# Choose a film that keeps a transistor cool and its neighbour undisturbed

A transistor releases 100 W per metre of its width along a narrow line in a film 20 nm thick. Beneath the film lie 100 nm of oxide ($k_o=1.4$ W/mK), then the substrate. Choose the film's thermal conductivity $k_s$ to meet two needs:

- **Cool source:** the film is nowhere more than 10 K warmer than the substrate.
- **Quiet neighbour:** at least 85 W/m enters the oxide within 1.0 µm of the line.

The candidates are a thin silicon film with 30 W/mK and two hypothetical films of the same thickness. The curves come from a model in which heat spreads along the film and leaks straight down through the oxide.

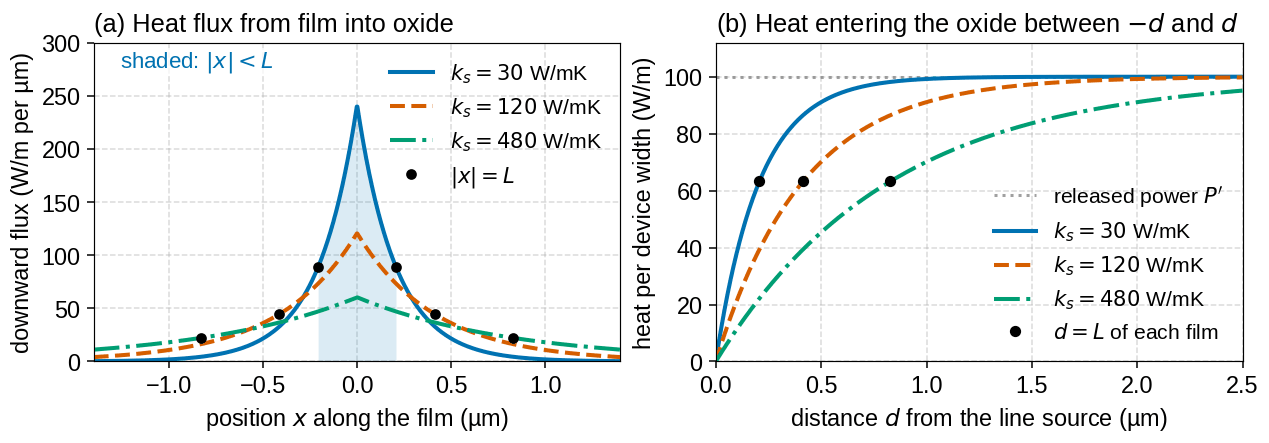

**1. Turn temperature into flux.** The downward flux is $k_o$ times the temperature rise, divided by the oxide thickness. A rise of 10 K therefore drives

$$\frac{1.4\times10}{100\times10^{-9}}=1.4\times10^{8}\ \text{W/m}^2,$$

or 140 W/m per µm. Lay a ruler across panel (a) at this height. Any film whose peak pokes above it is too hot.

**2. See what a lower peak costs.** All the released heat must eventually go down, so each complete curve encloses the same area. A lower peak needs wider flanks. The black dots mark this width, the healing length $L$, over which the flux falls by a factor $e$. Each curve has the area of a rectangle of width $2L$ and the same peak height, so the peak is $100/(2L)$. Staying below 140 requires $L\ge0.357$ µm.

**3. Count the heat near the line.** Panel (b) adds up the flux on both sides. Go up from $d=1.0$ µm and see which curves have reached 85 W/m. Only one of the films that passed step 1 has done so.

The dots all sit at the same height here, because the heat still to be delivered falls by a factor $e$ over each $L$. At most 15% may remain at 1.0 µm, so $e^{-1.0/L}\le0.15$, which gives $L\le0.527$ µm.

**Choice: the orange film, $k_s=120$ W/mK.** Its dot is the only one between the two limits.

**Margin.** Its peak lies about 20 W/m per µm below the ruler, which is worth 1.4 K. At 1.0 µm it delivers about 6 W/m more than required.

How exactly must the conductivity be met? For these layers $k_s=700\,L^2$, with $L$ in µm and $k_s$ in W/mK. The two limits on $L$ then allow any value from about 89 to 194 W/mK. The film may lose a quarter of its conductivity or gain half as much again, and still do both jobs.

The temperature margin is the one to guard: right at a source only nanometres wide, ordinary heat conduction can underestimate the peak.